Dear Clara,

If an energy gap separates a group of bands from all the others, the projector onto that group has exponentially decaying matrix elements in real space. Trial orbitals that pass one simple test then yield exponentially localised Wannier functions. I derive both statements below for a lattice model and then work them out for a gapped honeycomb lattice of the h-BN kind.

## 1. Premises and conventions

The crystal is two-dimensional, with lattice vectors $\mathbf R$ and a finite number of orthonormal orbitals $|\mathbf R,a\rangle$ per cell. Orbital $a$ of cell $\mathbf R$ sits at $\mathbf R+\boldsymbol\tau_a$. The Hamiltonian $H$ is Hermitian and invariant under lattice translations. It has finite range: the blocks $H_{ab}(\mathbf R)=\langle \mathbf 0,a|H|\mathbf R,b\rangle$ vanish for all but finitely many $\mathbf R$.

With the Bloch sums $|\mathbf k,a\rangle=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R,a\rangle$, the Hamiltonian becomes the matrix

$$H(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}H(\mathbf R).$$

The phases contain $\mathbf R$ and not $\boldsymbol\tau_a$, so $H(\mathbf k+\mathbf G)=H(\mathbf k)$ for every reciprocal lattice vector $\mathbf G$. I write $\langle F\rangle_{\mathbf k}$ for the average of $F(\mathbf k)$ over the Brillouin zone, and $\|A\|$ for the largest singular value of a matrix $A$.

The gap enters as follows. There is a closed contour $\Gamma$ in the complex energy plane, of length $L$ and run counterclockwise, which for every real $\mathbf k$ encloses the $J$ energies of the chosen bands and none of the others. Its distance from every band energy is at least $d>0$.

Complex wavevectors are written $\mathbf k+i\boldsymbol\kappa$, with $\mathbf k$ and $\boldsymbol\kappa$ real. The strip of half-width $h$ is the set $|\boldsymbol\kappa|<h$.

## 2. The projector as a contour integral

For real $\mathbf k$ the matrix $H(\mathbf k)$ is Hermitian, with energies $E_n$ and orthonormal eigenvectors $u_n$. Hence

$$(z-H(\mathbf k))^{-1}=\sum_n\frac{u_nu_n^\dagger}{z-E_n(\mathbf k)} .$$

Integrating along $\Gamma$ picks up the residue $u_nu_n^\dagger$ of each enclosed pole and nothing from the others. Therefore

$$P(\mathbf k)=\frac1{2\pi i}\oint_\Gamma (z-H(\mathbf k))^{-1}\,dz \tag{1}$$

is the projector onto the $J$ chosen bands. Individual bands may cross inside the group, because (1) refers to their common space and never to a single eigenvector.

## 3. Analyticity in a strip

Each entry of $H(\mathbf k)$ is a finite sum of exponentials, so it is analytic for all complex $\mathbf k$. The task is to show that the inverse in (1) survives a small imaginary part of the wavevector.

For real $x$ one has $|e^x-1|\le e^{|x|}-1$. It follows that

$$\|H(\mathbf k+i\boldsymbol\kappa)-H(\mathbf k)\|\le\varepsilon(|\boldsymbol\kappa|),\qquad \varepsilon(q)=\sum_{\mathbf R}\|H(\mathbf R)\|\,(e^{q|\mathbf R|}-1). \tag{2}$$

Any other continuous, increasing function with $\varepsilon(0)=0$ that satisfies the first inequality serves equally well. Choose $h>0$ such that $\varepsilon(q)<d$ for all $q<h$.

Now take $z$ on $\Gamma$ and factorise:

$$z-H(\mathbf k+i\boldsymbol\kappa)=(z-H(\mathbf k))\left[1-(z-H(\mathbf k))^{-1}\big(H(\mathbf k+i\boldsymbol\kappa)-H(\mathbf k)\big)\right].$$

Since $H(\mathbf k)$ is Hermitian, $\|(z-H(\mathbf k))^{-1}\|$ is the inverse distance from $z$ to its nearest eigenvalue, and so at most $1/d$. The matrix subtracted from 1 in the bracket has norm at most $\varepsilon(|\boldsymbol\kappa|)/d<1$. The geometric series therefore inverts the bracket, and

$$\|(z-H(\mathbf k+i\boldsymbol\kappa))^{-1}\|\le\frac{1}{d-\varepsilon(|\boldsymbol\kappa|)} .$$

The entries of the inverse are cofactors divided by a determinant that does not vanish. They are thus analytic in the wavevector and continuous in $z$ on $\Gamma$. Integration over the fixed, finite contour preserves analyticity. So (1) defines an analytic matrix function in the strip $|\boldsymbol\kappa|<h$, periodic in $\mathbf k$, with

$$\|P(\mathbf k+i\boldsymbol\kappa)\|\le\frac{L}{2\pi}\,\frac1{d-\varepsilon(|\boldsymbol\kappa|)} . \tag{3}$$

This is des Cloizeaux's analyticity of the band projector, for the premises of Section 1.

## 4. Decay in real space

The blocks of the projector are related to $P(\mathbf k)$ as those of $H$ are to $H(\mathbf k)$. Inverting the Fourier series gives

$$P(\mathbf R)_{ab}=\langle\mathbf 0,a|P|\mathbf R,b\rangle=\langle e^{-i\mathbf k\cdot\mathbf R}P_{ab}(\mathbf k)\rangle_{\mathbf k}.$$

The integration may be moved into the complex domain. Let $F$ be analytic in the strip and periodic in $\mathbf k$, and let $|\boldsymbol\kappa|<h$. Then for $0\le s\le1$

$$\frac{d}{ds}\langle F(\mathbf k+is\boldsymbol\kappa)\rangle_{\mathbf k}=i\,\langle\boldsymbol\kappa\cdot\nabla_{\mathbf k}F(\mathbf k+is\boldsymbol\kappa)\rangle_{\mathbf k}=0,$$

because the gradient of a periodic function averages to zero over a period cell. So $\langle F(\mathbf k+i\boldsymbol\kappa)\rangle_{\mathbf k}=\langle F(\mathbf k)\rangle_{\mathbf k}$.

Apply this to $F=e^{-i\mathbf k\cdot\mathbf R}P(\mathbf k)$, which is periodic since $\mathbf G\cdot\mathbf R$ is a multiple of $2\pi$. For $\mathbf R\neq\mathbf 0$ choose $\boldsymbol\kappa=-q\,\mathbf R/|\mathbf R|$ with $0<q<h$. The exponential then acquires the factor $e^{\boldsymbol\kappa\cdot\mathbf R}=e^{-q|\mathbf R|}$, and (3) yields

$$\|P(\mathbf R)\|\le C_q\,e^{-q|\mathbf R|},\qquad C_q=\frac{L}{2\pi}\,\frac{1}{d-\varepsilon(q)},\qquad q<h. \tag{4}$$

The bound holds for every rate $q$ below $h$, with a prefactor that depends on $q$. It does not assert a pure exponential with rate $h$ itself.

In terms of orbital positions $\mathbf r$ and $\mathbf r'$, the distance $|\mathbf r-\mathbf r'|$ exceeds $|\mathbf R|$ by at most the largest offset $\tau=\max|\boldsymbol\tau_a-\boldsymbol\tau_b|$. Hence $|P(\mathbf r,\mathbf r')|\le C_qe^{q\tau}e^{-q|\mathbf r-\mathbf r'|}$.

## 5. From the projector to Wannier functions

Choose $J$ orthonormal trial orbitals in the home cell and collect their coefficients as the columns of a constant matrix $g$. Project them and form their overlap matrix:

$$S(\mathbf k)=g^\dagger P(\mathbf k)\,g .$$

For real $\mathbf k$ we have $P^\dagger P=P$, so $S(\mathbf k)$ is the matrix of scalar products of the projected columns $P(\mathbf k)g$. It is positive semidefinite. The test mentioned at the start is this: $\det S(\mathbf k)\neq0$ for every real $\mathbf k$.

Suppose the test is passed. The smallest eigenvalue of $S$ is continuous and positive on the closed, bounded Brillouin zone, so it has a minimum $s_0>0$. Define

$$W(\mathbf k)=P(\mathbf k)\,g\,S(\mathbf k)^{-1/2}. \tag{5}$$

**Orthonormality.** For real $\mathbf k$, $W^\dagger W=S^{-1/2}SS^{-1/2}=1$. The $J$ columns of $W$ lie in the $J$-dimensional range of $P$, so they form an orthonormal basis of it.

**Analyticity.** The function $S(\mathbf k+i\boldsymbol\kappa)=g^\dagger P(\mathbf k+i\boldsymbol\kappa)g$ is analytic in the strip. It is uniformly continuous on any smaller closed strip, because $\mathbf k$ can be restricted to one period cell. There is therefore an $h_W$ with $0<h_W\le h$ such that $\|S(\mathbf k+i\boldsymbol\kappa)-S(\mathbf k)\|\le s_0/2$ for $|\boldsymbol\kappa|<h_W$. For every unit vector $x$ this gives

$$\mathrm{Re}\;x^\dagger S(\mathbf k+i\boldsymbol\kappa)\,x\ge s_0-\frac{s_0}2=\frac{s_0}2 .$$

Consequently $\|(y^2+S)x\|\ge y^2+s_0/2$ for real $y$, and the inverse of $y^2+S$ exists with norm at most $1/(y^2+s_0/2)$. The inverse square root can now be written as

$$S^{-1/2}=\frac2\pi\int_0^\infty (y^2+S)^{-1}\,dy . \tag{6}$$

For real $\mathbf k$ this follows by inserting each eigenvalue $s$ of $S$, since $\int_0^\infty dy/(y^2+s)=\pi/(2\sqrt s)$. In the strip $|\boldsymbol\kappa|<h_W$ the integrand is analytic in the wavevector, and the norm bound makes the integral converge uniformly. So (6) continues $S^{-1/2}$ analytically, and with it $W$.

**Localisation.** The Wannier function $n$ of the home cell has the amplitude

$$w_{an}(\mathbf R)=\langle e^{i\mathbf k\cdot\mathbf R}W_{an}(\mathbf k)\rangle_{\mathbf k}$$

on orbital $|\mathbf R,a\rangle$. Its copies in other cells follow by translation. By Parseval's theorem, $W^\dagger W=1$ makes all of them orthonormal. Shifting the integration as in Section 4, now with $\boldsymbol\kappa=+q\,\mathbf R/|\mathbf R|$, bounds $|w_{an}(\mathbf R)|$ by a constant times $e^{-q|\mathbf R|}$ for every $q<h_W$. The Wannier functions are exponentially localised.

## 6. The gapped honeycomb

Consider a model with one orbital per site. The boron site B has energy $+\Delta$, the nitrogen site N has energy $-\Delta$, and nearest neighbours are coupled by $-t$, with $t,\Delta>0$. The lattice vectors are

$$\mathbf a_1=a\left(\tfrac12,\tfrac{\sqrt3}2\right),\qquad \mathbf a_2=a\left(-\tfrac12,\tfrac{\sqrt3}2\right).$$

The N site lies at $(0,-a/\sqrt3)$ relative to the B site of its cell. The neighbours of B are then the N sites of the cells $\mathbf 0$, $\mathbf a_1$ and $\mathbf a_2$. In the order (B, N),

$$H(\mathbf k)=\begin{pmatrix}\Delta&-tf\\-t\tilde f&-\Delta\end{pmatrix},\qquad f=1+e^{i\mathbf k\cdot\mathbf a_1}+e^{i\mathbf k\cdot\mathbf a_2},$$

where $\tilde f$ is $f$ with $\mathbf k$ replaced by $-\mathbf k$. With $X=k_xa/2$ and $Y=\sqrt3\,k_ya/2$ one finds $f=1+2\cos X\,e^{iY}$. The energies are $\pm E$, with

$$E^2=\Delta^2+t^2f\tilde f=\Delta^2+t^2\left(1+4\cos^2X+4\cos X\cos Y\right). \tag{7}$$

The residue of $(z-H)^{-1}$ at $z=-E$ gives the valence projector $P=\frac12(1-H/E)$. Two of its entries are

$$P_{NN}=\frac12\left(1+\frac\Delta E\right),\qquad P_{BN}=\frac{tf}{2E}.$$

**A strip for all directions.** Let $\Gamma$ be a rectangle around the valence energies whose right side lies on the imaginary axis, with its other sides at distance at least $\Delta$ from the band energies. Then $d=\Delta$. The difference $H(\mathbf k+i\boldsymbol\kappa)-H(\mathbf k)$ is purely off-diagonal, so its norm is the larger modulus of its two entries. Since $|\mathbf a_1|=|\mathbf a_2|=a$, we may use $\varepsilon(q)=2t(e^{qa}-1)$. Setting $\varepsilon(h_0)=\Delta$ gives the guaranteed half-width

$$h_0=\frac1a\ln\left(1+\frac{\Delta}{2t}\right). \tag{8}$$

**The sharp limit along $y$.** Let $\boldsymbol\kappa$ point along $y$, so that $Y\to Y+iv$ with $v=\sqrt3\,\kappa_ya/2$. Write $\delta=\Delta/t$ and $c=\cos X$. The real part of $\cos(Y+iv)$ is $\cos Y\cosh v$, so

$$\frac{\mathrm{Re}\,E^2}{t^2}\ge1+\delta^2+4c^2-4|c|\cosh v=(2|c|-\cosh v)^2+\delta^2-\sinh^2v .$$

Hence

$$\mathrm{Re}\,E^2\ge\Delta^2-t^2\sinh^2v, \tag{9}$$

which is positive for $|v|<v_0=\operatorname{arsinh}\delta$. There the root with $\mathrm{Re}\,E>0$ is analytic, and so is $P$. In terms of $\kappa_y$ the limit is

$$\eta=\frac{2}{\sqrt3\,a}\,\operatorname{arsinh}\frac{\Delta}{t}. \tag{10}$$

This limit cannot be raised when $\delta^2\le3$. One may then choose $\cos X=-\frac12\sqrt{1+\delta^2}$ and $Y=iv$, for which (7) becomes

$$E^2=2t^2\sqrt{1+\delta^2}\left(\sqrt{1+\delta^2}-\cosh v\right).$$

It vanishes as $v\to v_0$, and $P_{NN}$ diverges. Suppose now that $|P_{NN}(\mathbf R)|\le Ce^{-\eta'|\mathbf R|}$ held for all $\mathbf R$ with some $\eta'>\eta$. The Fourier series of $P_{NN}$ would converge to an analytic function for $|\boldsymbol\kappa|<\eta'$. It would agree with $\frac12(1+\Delta/E)$ up to $v_0$ and yet stay bounded there, a contradiction. The largest strip valid for all directions thus has a half-width between $h_0$ and $\eta$.

**A good trial orbital.** For the valence band take the N orbital as $g$. Then $S=P_{NN}=\frac12(1+\Delta/E)$, which exceeds $\frac12$ for every real $\mathbf k$. The test is passed, and (5) gives

$$W_N=\sqrt S,\qquad W_B=\frac{tf}{2E\sqrt S}.$$

Wherever $\mathrm{Re}\,E>0$, we also have $\mathrm{Re}\,S>\frac12$, so the principal root $\sqrt S$ is analytic and nonzero. This covers $|v|<v_0$ along $y$. It also covers the whole strip $|\boldsymbol\kappa|<h_0$: if $E^2$ were real and not positive there, $H(\mathbf k+i\boldsymbol\kappa)$ would have an eigenvalue on the imaginary axis. Every point of that axis is at least $\Delta$ away from the energies at real $\mathbf k$, so the argument of Section 3 excludes this. Forming the Wannier function therefore costs none of the analyticity established here for the projector.

**A bad trial orbital.** With the B orbital, $S=\frac12(1-\Delta/E)$. At the corner K of the Brillouin zone, $X=2\pi/3$ and $Y=0$, we have $f=0$ and $E=\Delta$, so $S=0$. At a small displacement $\mathbf q$ from K, $f\approx-\frac{\sqrt3a}{2}(q_x+iq_y)$. The N component of (5) is $t\tilde f/(2E\sqrt S)$. Its modulus $\sqrt{(E+\Delta)/(2E)}$ tends to 1, while its phase depends on the direction of $\mathbf q$. Such a function cannot be made continuous at K. Exponentially decaying amplitudes would sum to a continuous function, so these Wannier functions do not decay exponentially. The band and its gap are the same as before; the choice of trial orbital made the difference.

## 7. Numbers for one set of parameters

I take assumed model parameters: $t=$ 2.5 eV, $\Delta=$ 2 eV and $a=$ 2.5 Å. The gap of the model is $2\Delta=$ 4.0 eV, and $\delta=$ 0.80 satisfies $\delta^2\le3$.

Equation (8) gives $1/h_0=$ 7.43 Å, and (10) gives $1/\eta=$ 2.96 Å. The first length is guaranteed for all directions by the general argument. The second is the sharp limit along $y$.

The plot below shows both lengths as functions of $\Delta$, with $t=$ 2.5 eV and $a=$ 2.5 Å held fixed. Both shrink as the gap $2\Delta$ widens. The inverse half-width of the largest strip valid for all directions lies between the two curves.

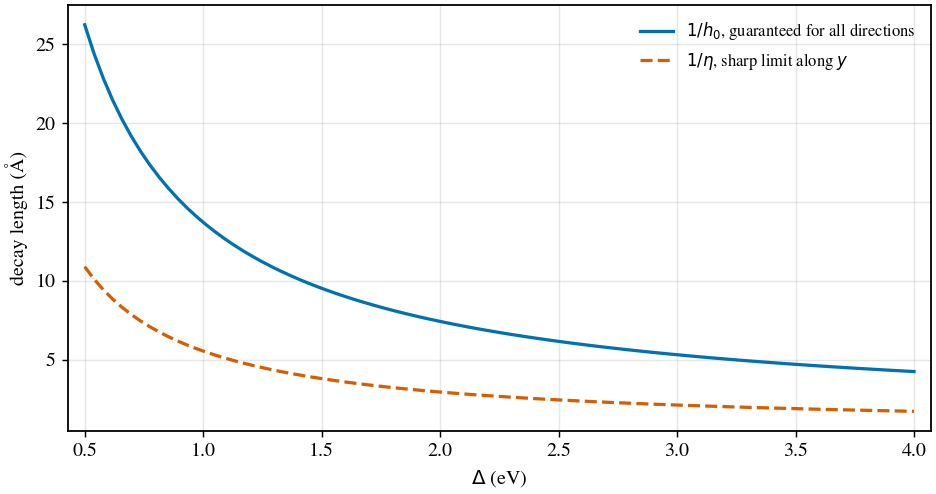

For the valence Wannier function built from the N orbital, consider the N sites at $\mathbf R_m=m(\mathbf a_1+\mathbf a_2)$, a distance $\sqrt3\,ma$ along $y$ from its home site. Here $\mathbf k\cdot\mathbf R_m=2mY$. The square $0\le X,Y\le2\pi$ covers the Brillouin zone uniformly, twice, and the integrand is even about $\pi$ in each variable after the odd part has cancelled. So

$$w_N(\mathbf R_m)=\frac1{\pi^2}\int_0^\pi\!dX\int_0^\pi\!dY\,\cos(2mY)\,\sqrt{\frac12\left(1+\frac\Delta E\right)} .$$

For an explicit bound, shift $Y$ by $iv$ with $\sinh v=\frac45\delta$, which lies inside the permitted range. Then (9) gives $|E|\ge\frac35\Delta$, hence $|S|\le\frac12(1+\frac53)=\frac43$, and

$$|w_N(\mathbf R_m)|\le\sqrt{\tfrac43}\;e^{-2mv}. \tag{11}$$

| $m$ | distance (Å) | $w_N(\mathbf R_m)$ | bound (11) |
|---|---|---|---|
| 1 | 4.33 | 0.00835 | 0.346 |
| 2 | 8.66 | 0.00109 | 0.104 |
| 3 | 13.0 | 1.72 × 10⁻⁴ | 0.0310 |

On the home site the amplitude is 0.865, so that site carries a fraction 0.749 of the total weight. By Parseval's theorem all N sites together carry $\langle S\rangle_{\mathbf k}=$ 0.751, and the B sites hold the remaining 0.249. In this model the gap thus confines the valence Wannier function to its nitrogen site and an exponentially decaying surrounding, whose amplitudes in the table all lie below the bound obtained from the complex wavevector.